# Appendix. Arrest of blister widening by loss of crack opening

A compressed film that has come loose along a strip buckles into a straight blister, and the buckle loads the two interface cracks that bound the strip. The six problems below lead from the buckled shape to the width at which these cracks cease to be open, and to the condition under which widening stops short of that width.

## Premises and conventions

A film of thickness $h$ lies on a half-space. Both are isotropic and linearly elastic, with the same Young's modulus $E$ and Poisson's ratio $\nu$. The plane-strain modulus and the bending stiffness of the film are

$$\bar E=\frac{E}{1-\nu^2},\qquad D=\frac{\bar E h^3}{12}.$$

The flat film carries a uniform equibiaxial compressive stress of magnitude $\sigma>0$. It is detached over the strip $|y|\le b$, which is infinitely long in the $x$ direction. The deflection $w(y)$ is positive away from the substrate, $v(y)$ is the displacement along $y$, and a prime denotes $d/dy$. Membrane forces are positive in tension. Forces, moments and energies are taken per unit length along $x$.

The results hold under four premises.

1. Every change from the flat state is a plane-strain deformation.
2. The detached strip is a von Kármán plate, with $h\ll b$ and $w'^2\ll1$. Its edges are clamped, so that $v=w=w'=0$ at $y=\pm b$.
3. The force and the moment at a clamped edge act as the remote loads of a semi-infinite crack that lies a depth $h$ below the free surface. The crack faces are free of traction, and linear elastic fracture mechanics applies.
4. The blister widens quasi-statically and symmetrically, at fixed $\sigma$ and $h$.

## Problem 1. The buckled strip

*Find the stress $\sigma_c$ at which the strip buckles. For $\sigma>\sigma_c$, find the crest height and the loads at the edges.*

**Solution.** Write the membrane force across the strip as $N=-\sigma h+\Delta N$, where $\Delta N$ is the change caused by buckling. In-plane equilibrium makes $N$ independent of $y$. The plate equations are

$$Dw''''-Nw''=0,\qquad \Delta N=\bar Eh\left(v'+\tfrac12w'^2\right).\tag{A1}$$

Put $N=-Dq^2$. A symmetric solution is a constant plus a multiple of $\cos qy$, and the clamped edges require $\sin qb=0$, whose first positive root is $qb=\pi$. An antisymmetric solution requires $\tan qb=qb$, which has no root in $0<qb\le\pi$. The lowest mode is therefore

$$w=\frac{\xi h}{2}\left(1+\cos\frac{\pi y}{b}\right),\qquad N=-\sigma_ch,\qquad \sigma_c=\frac{\pi^2\bar E}{12}\frac{h^2}{b^2}.\tag{A2}$$

Here $\xi=w(0)/h$ is the crest height in units of the film thickness. The buckled strip retains the compression $\sigma_c$, so that $\Delta N=(\sigma-\sigma_c)h$.

The amplitude follows on integrating the second of Eqs. (A1) across the strip. The term $v'$ drops out because $v$ vanishes at both edges, which leaves

$$\Delta N=\frac{\bar Eh}{4b}\int_{-b}^{b}w'^2\,dy=\frac{\pi^2\bar Eh^3\xi^2}{16b^2}=\frac34\,\xi^2\sigma_ch.\tag{A3}$$

Equating the two expressions for $\Delta N$ gives

$$s\equiv\frac{\sigma}{\sigma_c}=1+\frac34\xi^2=\left(\frac{b}{b_0}\right)^2,\qquad b_0=\pi h\sqrt{\frac{\bar E}{12\sigma}}.\tag{A4}$$

The length $b_0$ is the half-width at which buckling begins under the stress $\sigma$. Widening at fixed stress raises both $s$ and $\xi$.

The bending moment at an edge is

$$M=Dw''(b)=\tfrac12\,\xi\,\sigma_ch^2.\tag{A5}$$

It is positive, which means that it curves the film away from the substrate. The transverse force at the edge is zero, since $w'$ and $w'''$ both vanish there. Each side crack is thus loaded by $M$ and $\Delta N$, and the ratio $h\,\Delta N/M=3\xi/2$ grows in proportion to the crest height.

## Problem 2. The energy release rate

*Find the energy release rate $G$ of a side crack, first from the energy of the blister and then from the edge loads. Determine how $G$ varies with the width.*

**Solution.** Measured from the flat state, the elastic energy of the strip is

$$U=\int_{-b}^{b}\left[\frac D2w''^2+\frac{N^2-\sigma^2h^2}{2\bar Eh}\right]dy.$$

With Eqs. (A2) and (A4), the bending term integrates to $2bh\sigma_c(\sigma-\sigma_c)/\bar E$ and the membrane term to $-bh(\sigma^2-\sigma_c^2)/\bar E$. Their sum is

$$U=-\frac{bh}{\bar E}(\sigma-\sigma_c)^2.$$

Two cracks advance when $b$ increases, so $G=-\tfrac12\,dU/db$. Since $d\sigma_c/db=-2\sigma_c/b$,

$$G=\frac{h}{2\bar E}(\sigma-\sigma_c)(\sigma+3\sigma_c)=G_0\left(1-\frac1s\right)\left(1+\frac3s\right),\qquad G_0=\frac{\sigma^2h}{2\bar E}.\tag{A6}$$

For the second route, subtract the uniform stress of the flat state. That stress puts no traction on the plane of the interface and so produces no singularity at the tip. What remains is a crack whose detached arm carries the tension $\Delta N$ and the moment $M$. An advance of the tip shifts the local field without changing it and lengthens the loaded arm. The stresses in the half-space decay with distance from the tip, so $G$ equals the energy per unit area of the arm:

$$G=\frac{6M^2}{\bar Eh^3}+\frac{\Delta N^2}{2\bar Eh}.\tag{A7}$$

This relation holds for any pair $M$, $\Delta N$. For the blister its two terms are $2h\sigma_c(\sigma-\sigma_c)/\bar E$ and $h(\sigma-\sigma_c)^2/(2\bar E)$, and their sum reproduces Eq. (A6).

The dependence on width can be read from two rearrangements of Eq. (A6):

$$\frac{G}{G_0}=\frac43-3\left(\frac1s-\frac13\right)^2=1+\frac{2s-3}{s^2}.\tag{A8}$$

The energy release rate rises from zero at $s=1$ to its maximum $4G_0/3$ at $s=3$. It then falls, but it stays above $G_0$ for every $s>3/2$.

## Problem 3. Opening and sliding at the tip

*Show that a single angle fixes how the edge loads divide between the opening mode I and the sliding mode II. Express the stress intensity factors and the mode angle through the crest height.*

**Solution.** The thickness $h$ is the sole length in the crack problem of premise 3. The two loads can be brought to the dimension of a stress intensity factor by defining

$$X=\frac{\sqrt6\,M}{h^{3/2}},\qquad Y=\frac{\Delta N}{\sqrt{2h}}.$$

By linearity, $K_{\rm I}$ and $K_{\rm II}$ are linear combinations of $X$ and $Y$ with dimensionless coefficients. Irwin's relation for a homogeneous body in plane strain is $\bar EG=K_{\rm I}^2+K_{\rm II}^2$. Together with Eq. (A7) it gives

$$K_{\rm I}^2+K_{\rm II}^2=X^2+Y^2$$

for all $X$ and $Y$. A linear map of the plane that preserves length is orthogonal, and so it can be written with one angle $\omega$:

$$K_{\rm I}=X\sin\omega-Y\cos\omega,\qquad K_{\rm II}=X\cos\omega+Y\sin\omega.\tag{A9}$$

The first equation defines $\omega$. The second includes the convention that sliding is counted positive in the sense produced by a positive moment.

The energy argument leaves the value of $\omega$ open. That value belongs to the full elasticity solution of the crack problem, and for a film and substrate without elastic mismatch it is taken here as a given datum, $\omega$ = 52.1°. Both $\sin\omega$ and $\cos\omega$ are then positive. The moment opens the tip and the tension $\Delta N$ closes it, while the two loads add in sliding.

Introduce the load ratio $t$ and an angle $\theta$ between $0$ and $\pi/2$. From Eqs. (A3) to (A5),

$$t=\tan\theta=\frac YX=\frac{\sqrt3}{4}\,\xi,\qquad s=1+4t^2.\tag{A10}$$

With $K_0=\sqrt{\bar EG_0}=\sigma\sqrt{h/2}$, the scaled loads are $X=4K_0t/(1+4t^2)$ and $Y=tX$. Equation (A9) becomes

$$\frac{K_{\rm I}}{K_0}=\frac{4t\,(\sin\omega-t\cos\omega)}{1+4t^2},\qquad \frac{K_{\rm II}}{K_0}=\frac{4t\,(\cos\omega+t\sin\omega)}{1+4t^2}.\tag{A11}$$

The mode angle $\psi$ is defined by $K_{\rm I}=\sqrt{\bar EG}\cos\psi$ and $K_{\rm II}=\sqrt{\bar EG}\sin\psi$, so that $\psi=0$ is pure opening and $\psi=\pi/2$ is pure sliding. Since $X=\sqrt{\bar EG}\cos\theta$ and $Y=\sqrt{\bar EG}\sin\theta$, Eq. (A9) gives $\cos\psi=\sin(\omega-\theta)$ and $\sin\psi=\cos(\omega-\theta)$. Hence

$$\psi=\frac\pi2-\omega+\arctan\frac{\sqrt3\,\xi}{4}.\tag{A12}$$

At the onset of buckling the mode angle is 37.9°. It increases monotonically as the blister widens.

## Problem 4. Loss of crack opening

*Find the crest height, the stress ratio and the width at which the side cracks reach pure mode II. Find $G$ at that point, and decide whether the solution can be continued to wider blisters.*

**Solution.** By Eq. (A11), the opening factor of a buckled strip is positive for $0<t<\tan\omega$ and vanishes at $t=\tan\omega$. Mark this state by an asterisk. Equation (A10) then gives

$$\boxed{\;w_*(0)=\xi_*h=\frac{4h\tan\omega}{\sqrt3},\qquad s_*=\left(\frac{\sigma}{\sigma_c}\right)_*=1+4\tan^2\omega\;}\tag{A13}$$

For the given $\omega$, the crest height is 2.97 $h$ and the stress ratio is 7.6. Neither depends on the film stress or on the elastic constants that film and substrate share. The full width follows from Eq. (A4):

$$2b_*=2b_0\sqrt{s_*}=\pi h\sqrt{\frac{\bar E\,(1+4\tan^2\omega)}{3\sigma}}.\tag{A14}$$

It is 2.76 times the width at which buckling begins. Inserting $s_*$ in Eq. (A6) gives

$$G_*=\frac{16\sin^2\omega}{(1+3\sin^2\omega)^2}\,G_0,\tag{A15}$$

which is 1.21 $G_0$. The tip therefore loses its opening while the energy release rate is still above $G_0$, and all of $G_*$ is carried by $K_{\rm II}$.

At a small distance $r$ behind the tip, the leading term of the normal separation of the faces is

$$\delta=\frac{8K_{\rm I}}{\bar E}\sqrt{\frac{r}{2\pi}}.$$

For $b>b_*$, Eq. (A11) gives $K_{\rm I}<0$ and thus $\delta<0$: the film would penetrate the substrate. The faces must instead press on each other, which contradicts the traction-free faces of premise 3. Widening with an open crack tip ends at $b_*$.

## Problem 5. The condition for arrest

*Let an open side crack advance while $G>\Gamma(\psi)$, where the interface toughness $\Gamma$ is positive and continuous for $\psi<\pi/2$. (a) Decide whether a constant toughness $\Gamma\le G_0$ can stop a widening blister before $b_*$. (b) Give a sufficient condition for arrest before $b_*$. (c) Find the arrest width for an interface that fails by opening alone, when $K_{\rm I}$ exceeds $\sqrt{\bar E\Gamma_{\rm I}}$ with a constant $\Gamma_{\rm I}$.*

**Solution.** (a) By Eq. (A8), $G$ increases up to $s=3$ and exceeds $G_0$ from there on. Once $G>\Gamma$, the inequality therefore persists, and the blister reaches $b_*$ with energy to spare. Whether it then advances as a closed, sliding crack is a contact problem outside premise 3. Loss of opening thus needs a condition on the toughness before it implies arrest.

(b) Suppose that the toughness tends to a limit, finite or infinite, with

$$\lim_{\psi\to\pi/2}\Gamma(\psi)>G_*.\tag{A16}$$

For a blister that is widening at some $b<b_*$, the difference $G-\Gamma$ is positive. By Eq. (A16) it is negative just below $b_*$. Being continuous, it has a first zero in between, and the blister stops there with its tips still open.

(c) Since $K_{\rm I}^2=\bar EG\cos^2\psi$, the opening criterion corresponds to $\Gamma(\psi)=\Gamma_{\rm I}/\cos^2\psi$. This toughness diverges in pure mode II and satisfies Eq. (A16) for every $\Gamma_{\rm I}>0$. Define $\kappa=\sqrt{\Gamma_{\rm I}/G_0}$. The crack advances while $K_{\rm I}/K_0>\kappa$, which by Eq. (A11) means

$$4(\kappa+\cos\omega)\,t^2-4t\sin\omega+\kappa<0.$$

The inequality holds between the roots

$$t_\pm=\frac{\sin\omega\pm\sqrt{\sin^2\omega-\kappa(\kappa+\cos\omega)}}{2(\kappa+\cos\omega)},\tag{A17}$$

and the corresponding half-widths and crest heights are

$$b_\pm=b_0\sqrt{1+4t_\pm^2},\qquad \xi_\pm=\frac{4t_\pm}{\sqrt3}.\tag{A18}$$

The roots are real and distinct when

$$\kappa<\kappa_m=\frac{\sqrt{1+3\sin^2\omega}-\cos\omega}{2}.\tag{A19}$$

The number $\kappa_m$ = 0.540 is the maximum of $K_{\rm I}/K_0$ over all widths. Widening therefore requires $G_0$ to exceed 3.43 $\Gamma_{\rm I}$. When it does, a detached strip narrower than $2b_-$ stays as it is, and one with a width between $2b_-$ and $2b_+$ widens until it arrests at $2b_+$.

The reduced half-width $b/b_0$ is varied in the figure, which shows the two factors of Eq. (A11) and their combined magnitude $\sqrt{G/G_0}$ for $\omega$ = 52.1°. The opening factor passes through its maximum $\kappa_m$ and falls back to the threshold, drawn for the example $\kappa$ = 0.242, at $b_+$ = 1.95 $b_0$, although $G$ remains above $G_0$ as sliding takes over. It vanishes at $b_*$ = 2.76 $b_0$, beyond which the curves are only a formal continuation that would require the film to penetrate the substrate.

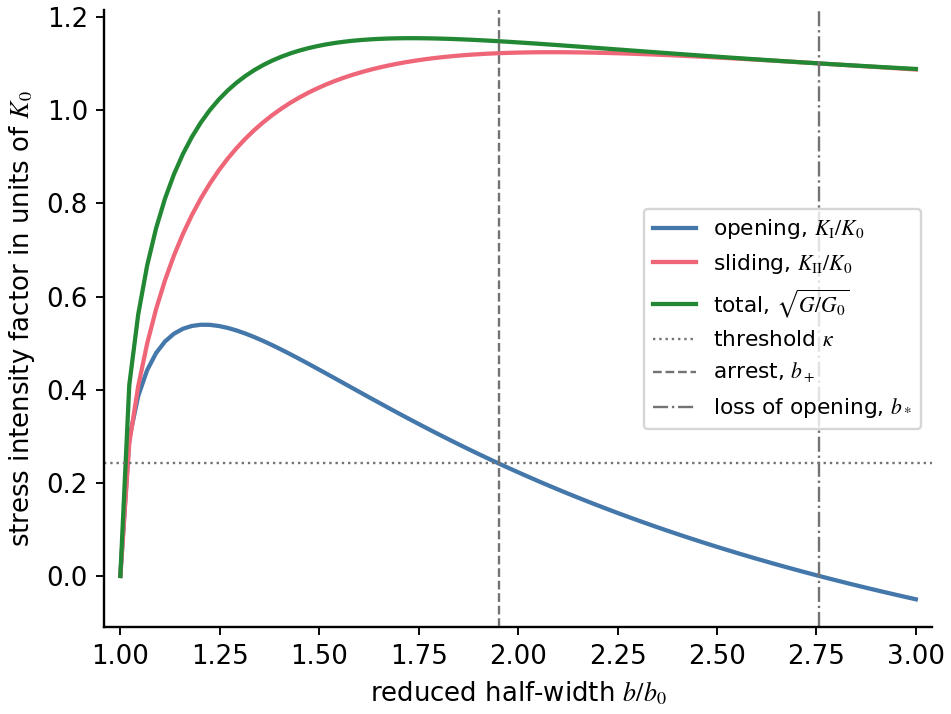

Equation (A17) also bounds the arrest state:

$$t_+<\frac{\sin\omega}{\kappa+\cos\omega}<\tan\omega.$$

As $\kappa$ decreases, the numerator of $t_+$ grows and its denominator shrinks, and $t_+\to\tan\omega$ for $\kappa\to0$. The state of Eq. (A13) is thus the least upper bound of the arrest states. However weak the interface, a blister that widens under the opening criterion stops with $\xi<\xi_*$ and $\sigma/\sigma_c<s_*$.

## Problem 6. A silicon dioxide layer on glass

*Treat a silicon dioxide layer on a glass substrate as a model system. Assume for both solids $E$ = 70 GPa and $\nu$ = 0.2, so that there is no elastic mismatch. The layer is 1 µm thick and carries an assumed compressive stress of 500 MPa. All results below belong to this model.*

*(a) Find the width and crest height at which the side cracks lose their opening, and the mode II toughness above which earlier arrest is assured. (b) Under the opening criterion, find the arrest states for assumed values of $\Gamma_{\rm I}$ of 0.3, 0.1 and 0.01 J/m². (c) Interpret two made-up readings of the crest height of a blister that has stopped widening, 2.0 µm and 3.5 µm.*

**Solution.** (a) The plane-strain modulus is 72.9 GPa, and Eq. (A6) gives $G_0$ = 1.71 J/m². By Eq. (A4), a detached strip buckles once its full width exceeds $2b_0$ = 21.9 µm.

Equations (A13) and (A14) place the loss of opening at a full width $2b_*$ = 60.4 µm and a crest height of 2.97 µm. At that width the compression across the strip has relaxed to $\sigma_c$ = 65.8 MPa. Equation (A15) gives $G_*$ = 2.08 J/m². By Eq. (A16), any continuous toughness whose mode II limit exceeds this value arrests a widening blister while its tips are open.

(b) By Eq. (A19), widening requires $\Gamma_{\rm I}<\kappa_m^2G_0$, that is, $\Gamma_{\rm I}$ below 0.499 J/m². All three assumed values meet this requirement. Equations (A17) and (A18) give the widths and crest heights, Eq. (A12) the mode angle and Eq. (A6) the energy release rate. The last four columns refer to the arrest state.

| $\Gamma_{\rm I}$ (J/m²) | $\kappa$ | $2b_-$ (µm) | $2b_+$ (µm) | Crest height (µm) | $\psi$ (degrees) | $G$ (J/m²) |
|---|---|---|---|---|---|---|
| 0.3 | 0.418 | 23.1 | 34.0 | 1.37 | 68.6 | 2.25 |
| 0.1 | 0.242 | 22.2 | 42.7 | 1.93 | 77.9 | 2.26 |
| 0.01 | 0.0764 | 21.9 | 53.6 | 2.58 | 86.1 | 2.14 |

In each row the blister stops with $G$ above $G_0$ and above $\Gamma_{\rm I}$. The arrest comes from the rotation of the loading towards mode II, which reduces the opening part $G\cos^2\psi$ to $\Gamma_{\rm I}$. The weaker the interface, the closer the arrest state lies to the state of part (a).

(c) The first reading gives $t$ = 0.866 by Eq. (A10), which is below $\tan\omega$ = 1.28. The tips are open. The stress ratio is 4, the full width is 43.8 µm, and the mode angle is 78.8°. Under the opening criterion, Eq. (A11) yields the toughness of the interface as $\Gamma_{\rm I}=G_0(K_{\rm I}/K_0)^2$ = 0.0850 J/m².

The second reading gives $t$ = 1.52, which is above $\tan\omega$. Equation (A11) would make $K_{\rm I}$ negative, so no open-crack state of the model has this crest height, whatever the toughness. In the model oxide layer, widening with open side cracks ends at a crest height of 2.97 µm and a full width of 60.4 µm, where $\sigma/\sigma_c$ = 7.6.